# Diffraction or EXAFS: which displacement tells me the rigid-ion error?

**Question.** I have mean-square displacements from diffraction and mean-square relative displacements of neighbours from EXAFS. I want to know how far to trust a rigid-ion Debye–Waller term in a computed level shift. Which data set do I use, and how do I get a percentage from a plot like this one?

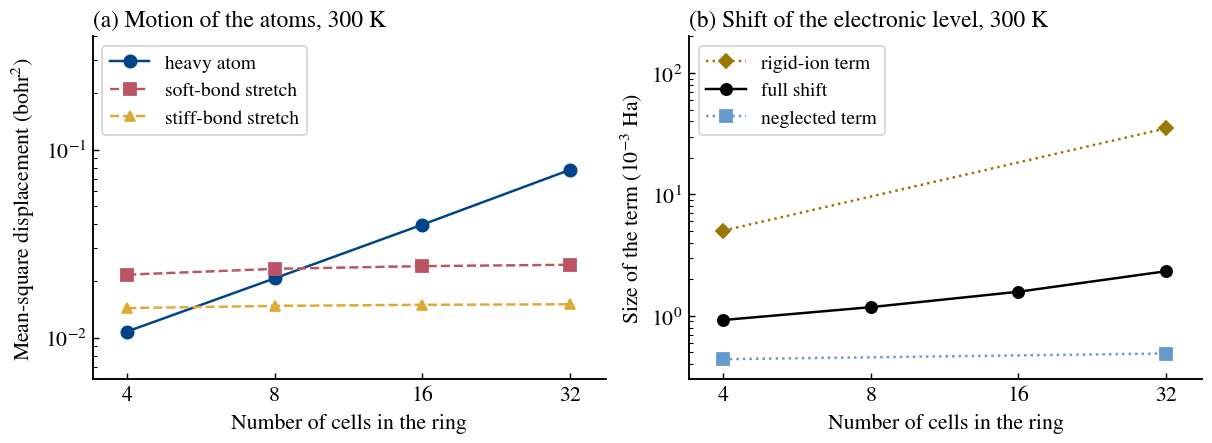

**Reply.** Use the EXAFS quantity for the error and the diffraction quantity for the rigid-ion term itself. The percentage needs a third thing, the full shift.

The plot is for a model: a harmonic diatomic chain closed into a ring, with electrons in Gaussian wells whose depths depend on the neighbouring atoms. The blue line in (a) is the diffraction type of quantity, one atom about its own site. The two dashed lines are the EXAFS type, changes in the distance between neighbours.

**Match the curves by their growth.** Use the tick values, since the two vertical axes span different numbers of decades. From 4 to 32 cells the blue line in (a) rises about sevenfold, and so does the olive line in (b). The light-blue line in (b) stays nearly flat, like the dashed lines in (a).

The algebra supports this pairing. The rigid-ion term is linear in the on-site mean-square displacements. The term it neglects is, in one dimension,

$$\Delta_{\rm NR}=-\tfrac14\sum_{i\ne j}D_{ij}\,\langle(u_i-u_j)^2\rangle ,$$

where $u_i$ is the displacement of atom $i$ and $D_{ij}$ is the expectation value, in the electronic state, of the mixed second derivative of the potential. Motion shared by two atoms drops out. In this model only nearest neighbours have a nonzero $D_{ij}$, so the two bond stretches are all that enters.

**Use both data sets to detect shared motion.** Find where the blue line crosses the salmon one. For a heavy atom h and its light neighbour l across the soft bond,

$$\langle(u_h-u_l)^2\rangle=\langle u_h^2\rangle+\langle u_l^2\rangle-2\langle u_hu_l\rangle .$$

To the right of the crossing the left side is smaller than $\langle u_h^2\rangle$ alone, which requires $2\langle u_hu_l\rangle>\langle u_l^2\rangle$. The neighbours must then be moving together, and you know it without having measured the light atom. You can apply the same test to your data, provided both displacements are taken along the bond and static disorder has been removed. To the left of the crossing, this test alone leaves the question open.

**Now get the percentage.** Take 16 cells, where (b) has no light-blue marker. Both dashed lines in (a) have almost levelled off by then, and the electronic weights per cell don't change with ring size. You can therefore carry the light-blue value at 32 cells back to 16: just under $0.5\times10^{-3}$ Ha. The black marker at 16 reads about $1.6\times10^{-3}$ Ha, so

$$\frac{0.5}{1.6}\approx 30\% .$$

Panel (b) shows magnitudes, so you need the signs as well: the full shift is positive and the neglected term negative. Leaving it out gives about $1.6+0.5=2.1$ in the same units, an overestimate.

**Don't divide by the olive curve.** That ratio falls steeply as the ring grows, mostly because the denominator is filling up with shared motion. The Fan term, which is the first-order change of the potential acting twice, has the opposite sign and cancels most of that contribution. The observable is what survives, so the black curve is the right denominator. Repeat the division at 32 cells with each denominator and you'll see how different the two verdicts are.

**For your material:**

- Carry over the procedure, not the 30%. In one dimension the on-site displacement grows with the length of the ring, and the full shift doesn't converge either.
- EXAFS gives you the motional factor only. You still need $D_{ij}$, or one frozen-phonon calculation of the full shift to compare with the rigid-ion total.
- In three dimensions EXAFS mainly sees relative motion along the bond. The neglected term also contains transverse relative motion and, for some pairs, an antisymmetric part that no mean-square bond stretch can supply.